# Hole shrink when the sidewall takes up minority block

## Problem (20 points)

A straight circular resist hole of diameter $D$ is filled with PS-b-PMMA, whose minority block, PMMA, has volume fraction $f$. One PMMA cylinder of diameter $d$ runs through the full depth. The blocks are incompressible and fully separated by sharp interfaces.

The ideal shrink rule is $d=\sqrt f\,D$. It assumes that all the PMMA is in the cylinder. Now let a pure PMMA layer of uniform thickness $w$ cover the sidewall over the full depth, with no such layer at the floor or the top. PS fills the space between layer and cylinder.

Data: $D$ = 60 nm and $f$ = 0.30. The layer thickness is an assumed model parameter, $w$ = 1 nm, so every number below that depends on $w$ belongs to this model.

- (a) Derive the ideal rule and its error transfer, and mark where the assumption enters. (4 points)
- (b) Find $d$ with the layer present, and its first correction in $w/D$. (6 points)
- (c) Find how absolute and relative errors in $D$ now transfer, with $f$ and $w$ fixed. (6 points)
- (d) Evaluate the corrections, for a template error $\delta D$ = 2 nm and, separately, a layer variation $\delta w$ = 0.2 nm. (4 points)

## Solution

### (a) Where the assumption enters

All cross-sections are alike, so the volume balance reduces to an area balance. The PMMA area in the hole is $f\pi D^2/4$. Setting this equal to the area of the cylinder *alone* gives

$$
f\,\frac{\pi D^2}{4}=\frac{\pi d^2}{4}\quad\Rightarrow\quad d_0=\sqrt f\,D .
$$

The assumption enters at this equality: the right-hand side has no term for PMMA outside the cylinder. At fixed $f$,

$$
\delta d_0=\sqrt f\,\delta D,\qquad \frac{\delta d_0}{d_0}=\frac{\delta D}{D}.
$$

Absolute errors shrink by $\sqrt f$, and relative errors are unchanged.

### (b) Diameter with the layer present

The layer is a ring with outer diameter $D$ and inner diameter $D-2w$. Its area is

$$
\frac{\pi}{4}\left[D^2-(D-2w)^2\right]=\pi w(D-w).
$$

Adding it to the PMMA balance gives

$$
fD^2=d^2+4w(D-w)\quad\Rightarrow\quad d=\sqrt{fD^2-4w(D-w)} .
$$

The PS balance provides a check. PS fills the ring between diameters $d$ and $D-2w$, so $(D-2w)^2-d^2=(1-f)D^2$, which is the same equation.

A cylinder remains as long as $d^2>0$. The layer must therefore be thinner than

$$
w_{\max}=\frac D2\left(1-\sqrt{1-f}\right),
$$

at which thickness it holds all the PMMA. Here $w_{\max}$ = 4.90 nm, and the assumed layer is thinner than this.

With $u=w/D$, the diameter is $d=D\sqrt{f-4u+4u^2}$. Expansion about $u=0$ gives

$$
d=\sqrt f\,D-\frac{2w}{\sqrt f}-\frac{2(1-f)}{f^{3/2}}\,\frac{w^2}{D}+\dots
$$

The first correction is $-2w/\sqrt f$. It does not depend on $D$: to this order, the layer shifts every hole by the same length.

**Marking note.** The answer $d=\sqrt f\,(D-2w)$ earns no credit for the correction. It gives the layer the mean composition of the copolymer instead of pure PMMA, and its shift, $-2\sqrt f\,w$, is too small by the factor $f$.

### (c) Error transfer

Differentiating $d^2=fD^2-4w(D-w)$ at fixed $f$ and $w$ gives $2d\,\delta d=(2fD-4w)\,\delta D$, so

$$
\frac{\partial d}{\partial D}=\frac{fD-2w}{d}
=\sqrt f+\frac{2(1-f)}{f^{3/2}}\,\frac{w^2}{D^2}+\dots
$$

There is no term linear in $w$, because the first correction to $d$ is a constant shift. The rule for absolute errors therefore survives to first order.

The relative transfer factor is

$$
A=\frac{D}{d}\,\frac{\partial d}{\partial D}
=\frac{D(fD-2w)}{fD^2-4w(D-w)}
=1+\frac{2w}{fD}+\dots
$$

This factor does change at first order. Nearly the same absolute error now falls on a smaller hole, so the relative error grows.

How well do the first-order transfer factors hold as the layer thickens? The plot shows $A$ and $\partial d/\partial D$ against $w$, each in full and to first order, with $D$ = 60 nm and $f$ = 0.30 held fixed. The full $\partial d/\partial D$ leaves its no-layer value $\sqrt f$ only slowly, whereas $A$ rises from the start and climbs increasingly above its first-order line.

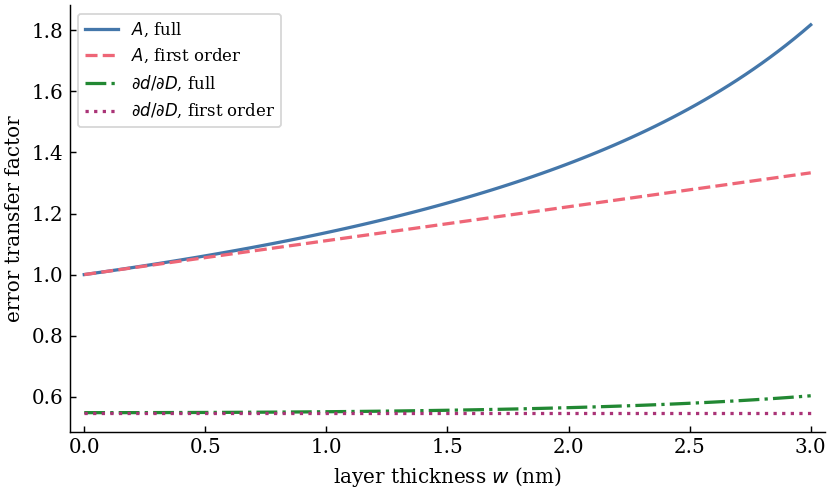

The condition of fixed $w$ matters here. If $w$ grew in proportion to $D$, then $u$ would be constant, $d$ would be proportional to $D$, and relative errors would again pass unchanged.

Finally, differentiation with respect to $w$ at fixed $D$ gives

$$
\frac{\partial d}{\partial w}=-\frac{2(D-2w)}{d}=-\frac{2}{\sqrt f}+\dots
$$

To leading order, a layer change $\delta w$ moves $d$ by as much as a template change of size $2\,\delta w/f$, with the opposite sign.

### (d) Size of the corrections

| Quantity | No layer | First order in $w/D$ | Full expression |
|---|---:|---:|---:|
| $d$ (nm) | 32.9 | 29.2 | 29.1 |
| $\partial d/\partial D$ | 0.548 | 0.548 | 0.551 |
| $A$ | 1 | 1.11 | 1.14 |

**Diameter.** The first correction lowers $d$ by 3.65 nm, which is 11.1 % of the ideal value. The quadratic term lowers it by a further 0.142 nm. The full expression gives a total reduction of 3.81 nm.

**Template error.** To first order in $\delta D$, the error of 2 nm produces these errors in the cylinder:

- Without the layer: 1.10 nm, or 3.33 % of $d_0$.
- With the layer, from the full expressions: 1.10 nm, or 3.79 % of $d$.

**Layer variation.** At leading order, thickening the layer by 0.2 nm lowers $d$ by 0.730 nm. A template narrower by 1.33 nm would have the same effect.

**Result.** Dropping the assumption that all the PMMA is in the cylinder gives, to first order in $w/D$,

$$
d\simeq\sqrt f\,D-\frac{2w}{\sqrt f},\qquad
\delta d\simeq\sqrt f\,\delta D,\qquad
\frac{\delta d}{d}\simeq\left(1+\frac{2w}{fD}\right)\frac{\delta D}{D},
$$

where the two error relations hold at fixed $f$ and $w$.